# Misoriented boundary length in a film stitched from two orientations

**Model.** A boron nitride film grows on a flat copper surface, treated as an unbounded plane.

- Nuclei appear all at once, at the points of a homogeneous Poisson process of density $N$ (number per area).
- Every island grows with the same speed $v$ in all directions and stops where it meets another. The seams then stay in place.
- Each nucleus has orientation A (aligned) with probability $p$, or B with probability $1-p$, independently of its position and of the other nuclei.

**Convention.** A *cell* is the region grown from one nucleus. A *seam* is the line between two cells. A seam counts as misoriented boundary if its sides have different orientations. $\ell$ is the mean length of misoriented boundary per area, with each seam counted once.

**Result.**

$$\ell = 4p(1-p)\sqrt N$$

## Geometry: the nearest nucleus owns the point

Let $P$ be the nucleus nearest to a point $x$.

- Growth from any nucleus $Q$ needs at least the time $|Q-x|/v$ to reach $x$. No nucleus can therefore arrive before the time $|P-x|/v$.
- The straight path from $P$ to $x$ is not blocked. If a point $y$ on it were nearer to $Q$ than to $P$, then
$$|Q-x|\le |Q-y|+|y-x|<|P-y|+|y-x|=|P-x|,$$
which contradicts the choice of $P$.

So $x$ belongs to the cell of $P$. A seam consists of points with two equally near nuclei and none nearer. The speed $v$ drops out.

## Derivation 1: sum over pairs of nuclei

**Step 1. Condition for a seam.** Take two nuclei a distance $r$ apart. Points equally far from both lie on their perpendicular bisector. At signed distance $s$ from the midpoint, the distance to either nucleus is

$$\rho=\sqrt{r^2/4+s^2}.$$

The point lies on a seam if the disc of radius $\rho$ around it holds no other nucleus. For a Poisson process, fixing two nuclei leaves the others Poisson with density $N$, so this probability is $e^{-\pi N\rho^2}$.

**Step 2. Mean seam length of one pair.**

$$g(r)=\int_{-\infty}^{\infty}e^{-\pi N(r^2/4+s^2)}\,ds=\frac{e^{-\pi N r^2/4}}{\sqrt N}$$

**Step 3. Number of pairs.** Unordered pairs with separation between $r$ and $r+dr$ have, per area of midpoint position, the mean number

$$\tfrac12 N^2\,2\pi r\,dr.$$

**Step 4. From midpoints to area.** A seam may lie away from the midpoint of its pair. Divide the plane into unit squares. Let $m(a,b)$ be the mean seam length in square $b$ from pairs with midpoint in square $a$. By translation invariance $m$ depends on $b-a$ alone, hence

$$\sum_b m(0,b)=\sum_a m(a,0).$$

Length assigned to midpoints per area equals length present per area.

**Step 5. All seams.**

$$\ell_{\rm all}=\frac{N^2}{2}\int_0^\infty 2\pi r\,\frac{e^{-\pi Nr^2/4}}{\sqrt N}\,dr
=\frac{N^2}{2}\cdot\frac{4}{N}\cdot\frac1{\sqrt N}=2\sqrt N$$

**Step 6. Orientations.** Positions alone decide whether a pair has a seam. Its two orientations are independent of this, and they differ with probability

$$p(1-p)+(1-p)p=2p(1-p).$$

Therefore $\ell=2p(1-p)\cdot2\sqrt N=4p(1-p)\sqrt N$.

Step 6 is plotted as the misoriented length $\ell/\sqrt N$ against $p$, with the length of all seams, $\ell_{\rm all}/\sqrt N=2$, as a horizontal line; in these units the curves are the same for every density $N$. The misoriented length is greatest at $p=1/2$, where it is half of all seam length, and falls to zero when all nuclei share one orientation.

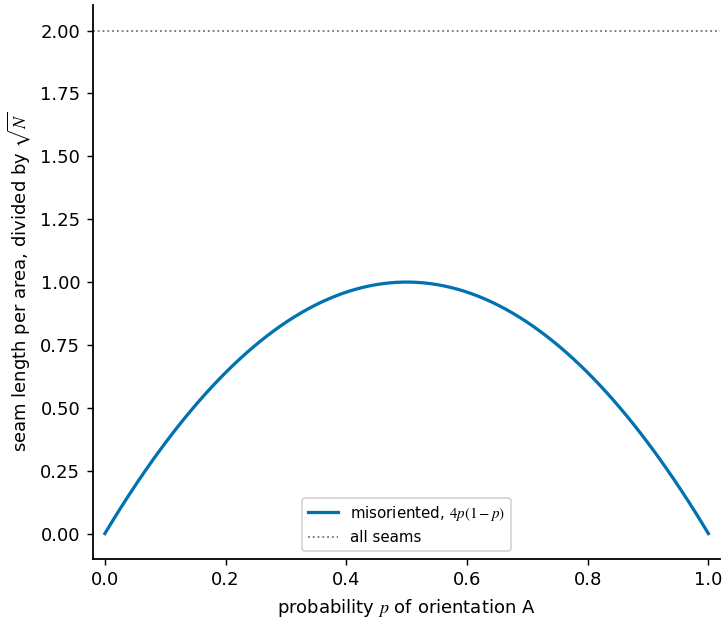

## Derivation 2: walk along a straight line

Move a point along a straight test line and find the rate $\lambda$, per length of line, at which the orientation under it changes.

**Step 1. State of the walker.** Let the nearest nucleus be at distance $r$, in a direction that makes the angle $\theta\in[0,\pi]$ with the direction of motion. The empty disc gives the density of $r$:

$$f(r)=2\pi N r\,e^{-\pi N r^2},\qquad \langle r\rangle=\int_0^\infty r f(r)\,dr=\frac1{2\sqrt N}.$$

By isotropy $\theta$ is uniform on $[0,\pi]$ and independent of $r$.

**Step 2. Newly searched area.** After a step $dx$ the old nucleus is at distance $r-dx\cos\theta$, to first order. Draw the disc of this radius around the new position. Seen from the old position, its rim in direction $\varphi$ lies at

$$r+dx\,(\cos\varphi-\cos\theta).$$

The new disc protrudes from the old one for $|\varphi|<\theta$. The protruding area is

$$dA=r\,dx\int_{-\theta}^{\theta}(\cos\varphi-\cos\theta)\,d\varphi
=2r\,(\sin\theta-\theta\cos\theta)\,dx.$$

A nucleus in $dA$ is nearer to the new position than the old owner is, so it takes over. Outside the old disc the Poisson process is unaffected by what is known about the disc.

**Step 3. Orientations.** Independent labels split the nuclei into two independent Poisson processes, A with density $pN$ and B with density $(1-p)N$. The present owner is A with probability $p$, whatever $r$ and $\theta$ are.

- Change A to B: probability $p\cdot(1-p)N\,dA$.
- Change B to A: probability $(1-p)\cdot pN\,dA$.

**Step 4. Average.** The angular average is

$$\frac1\pi\int_0^\pi 2(\sin\theta-\theta\cos\theta)\,d\theta=\frac{2}{\pi}(2+2)=\frac8\pi,$$

so

$$\lambda=2p(1-p)\,N\cdot\frac{1}{2\sqrt N}\cdot\frac8\pi=\frac{8}{\pi}\,p(1-p)\sqrt N.$$

**Step 5. From crossings to length.** Cover a rectangle of length $X$ and height $H$ with test lines parallel to $X$. A boundary element $ds$ at angle $\psi$ to the lines is crossed over a height $|\sin\psi|\,ds$. Integrating the number of crossings over the height and taking the mean gives

$$\lambda XH=\ell XH\,\langle|\sin\psi|\rangle .$$

The model has no preferred direction, so $\psi$ is uniform over $[0,\pi]$ when weighted by length:

$$\langle|\sin\psi|\rangle=\frac1\pi\int_0^\pi\sin\psi\,d\psi=\frac2\pi .$$

Hence

$$\ell=\frac{\pi}{2}\lambda=4p(1-p)\sqrt N.$$

## Numbers for 99 percent alignment

Read the alignment as the probability that a nucleus is aligned: $p$ = 99 percent. Take an assumed nucleation density $N$ = 10000 mm$^{-2}$. The lengths below belong to this model film.

| Quantity | Formula | Value |
|---|---|---|
| all seams per area | $2\sqrt N$ | 200 mm/mm² |
| misoriented share of seam length | $2p(1-p)$ | 1.98 percent |
| misoriented boundary per area | $4p(1-p)\sqrt N$ | 3.96 mm/mm² |
| mean crossings on a line of 100 µm | $2\ell L/\pi$ | 0.252 |

**Perimeter check.** Each seam borders two cells and there are $N$ cells per area, so the mean cell perimeter is $2\cdot2\sqrt N/N=4/\sqrt N$, here 40 µm. B cells have density $(1-p)N$, and the other side of a seam is A with probability $p$. The product

$$(1-p)N\cdot\frac4{\sqrt N}\cdot p=4p(1-p)\sqrt N$$

is again $\ell$.

**Two ways to halve $\ell$.**

- At fixed $p$, reduce $N$ by a factor of 4, to 2500 mm$^{-2}$.
- At fixed $N$, raise the alignment to $p'$ with $p'(1-p')=p(1-p)/2$. The root above one half is
$$p'=\tfrac12\left[1+\sqrt{1-2p(1-p)}\right],$$
which is 99.50 percent.

## What each route assumes

**Both routes**

- Simultaneous nucleation and equal isotropic growth: these make the nearest nucleus the owner.
- Homogeneous Poisson positions: these give the probability $e^{-\pi N\rho^2}$ of an empty disc.
- Orientations independent of position and of each other: these give the factor $2p(1-p)$.
- An unbounded plane and seams that stay in place.

**Derivation 1**

- Fixing two nuclei leaves the rest of the process Poisson with density $N$.
- Translation invariance moves the seam length from pair midpoints to area.
- The directions of the seams are not needed, since the length is summed directly.

**Derivation 2**

- Knowing the nearest nucleus leaves the process outside its disc Poisson.
- The step $dx$ is infinitesimal, so terms of order $dx^2$, including two takeovers in one step, drop out of the rate.
- Isotropy is used twice: for the uniform angle $\theta$ and for the factor $2/\pi$ that links crossings to length.